# Threshold voltage of a symmetric double-gate junctionless transistor

## Statement

An n-type film of thickness $t$ and uniform donor density $N$ lies between two identical gates at the same voltage $V_G$. Its threshold voltage, defined as the gate voltage at which the film just becomes fully depleted, is

$$V_T = V_{FB} - \frac{qNt^2}{8\varepsilon_s} - \frac{qNt}{2C_{ox}} .$$

Here $q>0$ is the elementary charge, $\varepsilon_s$ the permittivity of the film, $V_{FB}$ the flat-band voltage and $C_{ox}$ the insulator capacitance per area of one gate. Both subtracted terms are positive, so $V_T$ lies below $V_{FB}$.

**Premises.**

- The potential varies across the thickness alone, and source and drain are both at zero voltage.
- All donors are ionised. Holes and charge trapped at grain boundaries are left out.
- The depletion approximation holds: the film consists of neutral regions with electron density $n=N$ and depleted regions with $n=0$.
- Each gate insulator is linear. Any fixed or stored charge in it is the same on both sides and is contained in $V_{FB}$.

**Conventions.** The coordinate $x$ runs from $-t/2$ to $t/2$, with the mid-plane at $x=0$. The potential $\phi$ is zero in neutral film, and $\phi_s$ is its value at either surface. The voltage $V_{ox}$ across one insulator, gate side minus film side, is counted from its flat-band value. Hence

$$V_G - V_{FB} = \phi_s + V_{ox}. \tag{1}$$

The magnitude of the electron charge per area is $Q_n = q\int_{-t/2}^{t/2} n\,dx$. The film is off when $Q_n=0$.

## Wrong attempt: threshold set equal to flat band

**This derivation is wrong, and so is its answer.**

Counted from flat band, the two gates together carry the charge $2C_{ox}V_{ox}$ per area. The electrons in the film balance it:

$$Q_n = 2C_{ox}V_{ox}. \qquad \textbf{(wrong)} \tag{2}$$

At threshold $Q_n=0$, so $V_{ox}=0$. The gates then exert no field on the film, its potential is flat, and $\phi_s=0$. Equation (1) gives

$$V_T = V_{FB}. \qquad \textbf{(wrong)}$$

## Symptom

At flat band $\phi=0$ throughout the film. The film is therefore neutral everywhere, with $n=N$, and its electron charge is

$$Q_n(V_{FB}) = qNt .$$

The attempt assigns zero electrons to this same state. A film of thickness 20 nm doped to 5 × 10¹⁸ cm⁻³ holds 1.00 × 10¹³ electrons per cm² at flat band, so it conducts at the voltage that was called its threshold.

Equation (2) also fails on the other side of flat band. For $V_{ox}<0$ it makes $Q_n$ negative, although $Q_n$ is the integral of a density that cannot be negative.

## The faulty line

The fault is equation (2). The gates balance the net charge of the film, which includes the donors:

$$2C_{ox}V_{ox} + q\int_{-t/2}^{t/2}(N-n)\,dx = 0 .$$

Since the donors contribute $qNt$, the correct line is

$$Q_n = qNt + 2C_{ox}V_{ox}. \tag{3}$$

The quantity $2C_{ox}V_{ox}$ is thus the excess of electron charge over donor charge. It vanishes at flat band, where the electrons equal the donors in number. To remove the electrons, the gates must carry a negative charge that balances all the donors.

## Mended derivation

**Charge.** For $V_G$ between $V_T$ and $V_{FB}$, a depleted layer of width $w$ lies at each surface, and a neutral layer of thickness $t-2w$ remains between them. Its electron charge is

$$Q_n = qN(t-2w).$$

Inserting this in equation (3) gives

$$V_{ox} = -\frac{qNw}{C_{ox}} .$$

**Potential.** In the depleted layers Poisson's equation reads $\phi''=-qN/\varepsilon_s$. At the edge of the neutral layer, $x=t/2-w$, both $\phi$ and $\phi'$ vanish. Two integrations give, for $t/2-w\le x\le t/2$,

$$\phi(x) = -\frac{qN}{2\varepsilon_s}\left(x-\frac t2+w\right)^2, \qquad \phi_s = -\frac{qNw^2}{2\varepsilon_s}.$$

The other half follows by symmetry.

**Gate voltage.** Equation (1) becomes

$$V_{FB}-V_G = \frac{qNw^2}{2\varepsilon_s}+\frac{qNw}{C_{ox}} . \tag{4}$$

The derivative of the right side with respect to $w$ is $qN(w/\varepsilon_s+1/C_{ox})$, which is positive. Lowering the gate voltage therefore widens the depleted layers steadily until they meet at $w=t/2$. With this width, equation (4) gives

$$V_{FB}-V_T = \frac{qNt^2}{8\varepsilon_s}+\frac{qNt}{2C_{ox}},$$

which is the stated result. ∎

**Check by charge.** From $Q_n=qN(t-2w)$ and equation (4),

$$\frac{dQ_n}{dV_G} = \frac{2}{w/\varepsilon_s+1/C_{ox}} .$$

Integrated from $V_T$ to $V_{FB}$, this capacitance must return the full electron charge $qNt$. It does, because $w$ falls from $t/2$ to zero over that interval.

## Size of the error

Take a model of a thin-film memory transistor with a polysilicon film of thickness 20 nm and doping 5 × 10¹⁸ cm⁻³. The assumed parameters are a relative permittivity of 12 for the film, a gate insulator of thickness 8 nm with relative permittivity 4 on each side, and a flat-band voltage of 0.5 V. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| Potential drop in the film, $qNt^2/(8\varepsilon_s)$ | 0.377 V |
| Voltage drop in one insulator, $qNt/(2C_{ox})$ | 1.81 V |
| Wrong threshold, $V_{FB}$ | 0.5 V |
| Correct threshold, $V_T$ | −1.69 V |
| Error, wrong minus correct | 2.19 V |

The error equals the sum of the two drops and does not depend on $V_{FB}$. Stored charge that shifts $V_{FB}$ under the stated premises shifts $V_T$ by the same amount and leaves the error unchanged.

Solving equation (4) for the depletion width gives

$$w = \sqrt{\left(\frac{\varepsilon_s}{C_{ox}}\right)^2+\frac{2\varepsilon_s(V_{FB}-V_G)}{qN}}-\frac{\varepsilon_s}{C_{ox}} .$$

For a mobility that is uniform and independent of gate voltage, the conductance at small drain voltage is proportional to the neutral thickness. Its ratio to the flat-band conductance is $(t-2w)/t$:

| $V_{FB}-V_G$ (V) | Neutral thickness (nm) | Conductance relative to flat band (%) |
|---|---|---|
| 0.5 | 14.8 | 73.8 |
| 1.0 | 9.99 | 50.0 |
| 1.5 | 5.59 | 27.9 |
| 2.0 | 1.47 | 7.35 |

Every row lies below the wrong threshold and above the correct one. The first row is the state at zero gate voltage. The wrong threshold is positive and declares the transistor off there, while the film still carries 73.8 % of its flat-band conductance. The correct threshold is negative: full depletion requires a gate voltage of −1.69 V.

How much of its flat-band conductance does the film keep between the wrong threshold and the correct one? The ratio $(t-2w)/t$ is plotted against gate voltage for the model film, with thickness 20 nm, doping 5 × 10¹⁸ cm⁻³ and flat-band voltage 0.5 V, and with the insulators unchanged. The conductance has its full flat-band value at the wrong threshold, falls steadily as the gate voltage is lowered, and reaches zero only at the correct threshold.

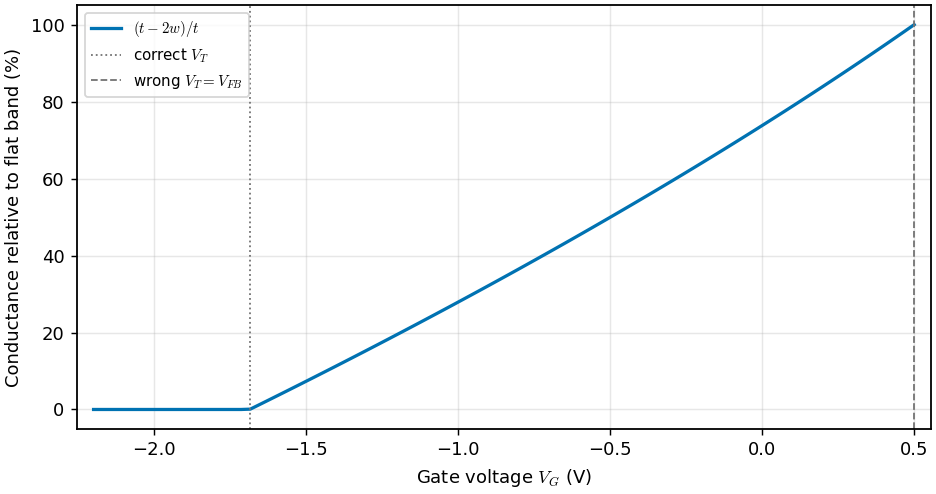

